BISTABLE DISSOLUTION OF A DIAZONAPHTHOQUINONE–NOVOLAC RESIST BY AZO COUPLING

Model and conventions

An unexposed film dissolves in aqueous base along one direction. Ahead of the moving surface lies a base-penetrated layer of constant thickness d. The base concentration is uniform inside this layer and zero beyond it.

In the layer, phenolate rings of the novolac attack the diazo group at their open para positions and form azo links. Let x be the fraction of diazonaphthoquinone that has coupled. Open para sites are in such excess that coupling is first order in the remaining diazonaphthoquinone, with constant rate k.

The surface recedes at the rate R = R0 exp(−Bx), where x is taken at the surface. R0 is the rate without coupling, and B > 0 is the natural logarithm of the ratio of the uncoupled to the fully coupled rate. R0, B, k and d are positive constants.

PROBLEM 1. The steady-state equation

Find the equation for a steady rate R, and write it with the dimensionless quantities u = kd/R and κ = kd/R0.

Solution

A resist element starts to couple when base reaches it, at depth d below the surface. At steady rate R the surface reaches the element after the time T = d/R.

First-order coupling, dx/dt = k(1 − x) with x = 0 at the start, gives x = 1 − exp(−kT). Hence

  R = R0 exp[−B(1 − exp(−kd/R))].

Since R/R0 = κ/u, this becomes

  κ = g(u), with g(u) = u exp[−B(1 − e^(−u))].

Each u > 0 belongs to one rate R = kd/u. Counting steady rates therefore means counting the solutions u of g(u) = κ. Small u is fast dissolution and large u is slow dissolution.

PROBLEM 2. The threshold in B

Show that there is one steady rate for every κ > 0 if B ≤ e.

Solution

Differentiate the logarithm of g:

  d(ln g)/du = 1/u − B e^(−u) = (1 − G)/u, with G = B u e^(−u).

The function u e^(−u) has the derivative (1 − u)e^(−u). It rises up to u = 1, where it equals 1/e, and falls afterwards. The largest value of G is therefore B/e.

If B < e, then G < 1 everywhere and g rises strictly. If B = e, then G = 1 at the single point u = 1 and G < 1 elsewhere, so g still rises strictly.

Moreover, g → 0 as u → 0, and g → ∞ as u → ∞. Each κ > 0 is thus reached once. Coexistence of steady states requires B > e.

PROBLEM 3. The window with three solutions

Let B > e. Find the range of κ that gives three steady rates.

Solution

Now the maximum of G exceeds 1, while G → 0 at both ends. The equation G = 1, or

  u e^(−u) = 1/B,

has two roots, u₁ < 1 < u₂. The slope of g is positive below u₁, negative between u₁ and u₂, and positive above u₂. So g has a local maximum at u₁ and a local minimum at u₂.

At both points e^(−u) = 1/(Bu), so that B(1 − e^(−u)) = B − 1/u. The turning values are

  κ_high = u₁ exp(1/u₁ − B),
  κ_low = u₂ exp(1/u₂ − B).

Because g falls strictly from u₁ to u₂, κ_low < κ_high. For κ_low < κ < κ_high, each of the three monotonic branches supplies one solution. At either edge there are two solutions, and outside the window there is one.

The window therefore exists for every B > e. As B falls to e, both roots tend to 1 and the window closes at κ = exp(1 − e) = 0.179.

The curve for B = 5 rises, falls and rises again, whereas those for B = 2 and B = e only rise. Plotted is g(u) against u for these three assumed values of B, with both axes logarithmic. The horizontal lines mark κ_low and κ_high for B = 5, and any level of κ between them meets that curve three times.

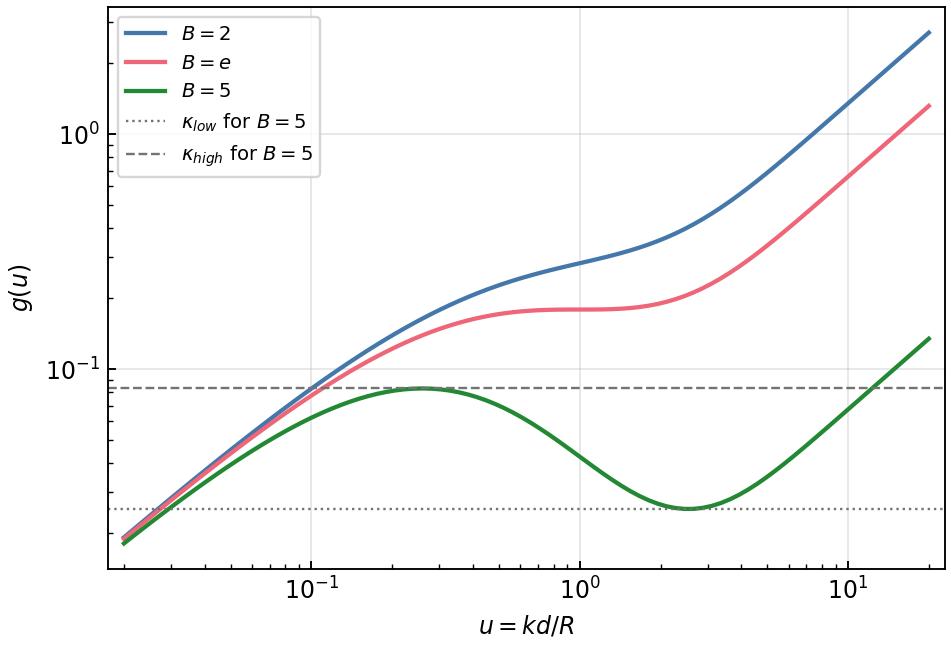

PROBLEM 4. Which steady states are stable?

Let the rate vary in time while d stays constant. Determine the linear stability of a steady state with rate R* and residence time T* = d/R*.

Solution

The element now at the surface has coupled for the time T(t) in which the surface removed the last thickness d:

  ∫ R(t′) dt′ from t − T to t = d,  R(t) = R0 exp[−B(1 − e^(−kT))].

Set R = R* + δ(t) and T = T* + δT. To first order the two relations give

  R* δT = −∫ δ(t′) dt′ from t − T* to t,
  δ = −R* B k e^(−u) δT, with u = kT*.

Eliminating δT and using kT* = u yields

  δ(t) = (G/T*) ∫ δ(t′) dt′ from t − T* to t, with G = B u e^(−u).

Thus δ is G times its own mean over the last residence time.

Case G < 1. Let Mₙ be the largest |δ| in the n-th interval of length T*. The averaging window reaches back at most into the preceding interval, so Mₙ₊₁ ≤ G max(Mₙ, Mₙ₊₁). Since G < 1, this requires Mₙ₊₁ ≤ G Mₙ. The disturbance dies out, and the state is stable.

Case G > 1. Try δ ∝ exp(st/T*). The condition is

  1 = G(1 − e^(−s))/s.

The factor (1 − e^(−s))/s is the integral of e^(−sy) over y from 0 to 1. It falls continuously from 1 to 0 as s goes from 0 to ∞. A positive root s therefore exists, the disturbance grows, and the state is unstable.

By Problem 2, G < 1 where g rises and G > 1 where g falls. Inside the window the fast and slow states are stable, and the middle one is unstable. This is bistability.

PROBLEM 5. A novolac with open para sites that couple readily

Let φ be the fraction of phenolic rings with an open para position, and let k = φ k_p. Take a model resist with the assumed parameters B = 5, k_p = 0.05 s⁻¹, d = 20 nm and R0 = 10 nm/s, all independent of φ.

(a) Find the bistable range of φ.
(b) Find the steady rates at φ = 0.5.
(c) Show that the starting condition can decide between fast and slow dissolution.

Solution

(a) B exceeds e, so a window exists. The roots of u e^(−u) = 1/B are u₁ = 0.259 and u₂ = 2.54. They give

  κ_low = 0.0254,  κ_high = 0.0828.

With φ = κR0/(k_p d), the model resist is bistable for

  0.254 < φ < 0.828.

Below this range the one steady state is fast (u < u₁). Above it, up to φ = 1, the one steady state is slow (u > u₂).

(b) Here k = 0.0250 s⁻¹ and κ = 0.0500, which lies inside the window. Solving g(u) = κ on each branch gives:

  State  | u | R in nm/s | G | Stability
  Fast   | 0.0702 | 7.13 | 0.327 | stable
  Middle | 0.819 | 0.610 | 1.81 | unstable
  Slow   | 7.40 | 0.0676 | 0.0227 | stable

For the middle state the growth condition has the root s = 1.33. A small disturbance of this form grows by the factor e in T*/s = 24.7 s.

(c) Compare two starts of the same resist.

Fresh start. The layer of thickness d is wetted at t = 0 with no coupling yet, so R begins at R0, above R_fast. As long as R has stayed above R_fast, the element at the surface has coupled for less than d/R_fast. The rate falls as coupling time rises, so R is still above R_fast. Hence there is no first time at which R comes down to R_fast, and the rate stays above it.

Pre-coupled start. The same layer has already coupled for 400 s, without dissolving, when dissolution begins at t = 0. This exceeds the slow residence time d/R_slow = 296 s, so R begins below R_slow. While R stays below R_slow, each element of the original layer has coupled for more than d/R_slow. Each later element also needs more than d/R_slow to reach the surface, because the surface must first remove a thickness d. Both kinds of element therefore keep R below R_slow, including at the passage from one kind to the other.

The two rates thus differ at all times by more than the factor R_fast/R_slow = 105, although the resist and the developer parameters are identical.

Result: under the stated premises, azo coupling allows fast and slow steady dissolution to coexist only if B > e. For every such B they coexist when κ_low < kd/R0 < κ_high. In the model novolac, the fraction of open para sites places the resist inside or outside this window.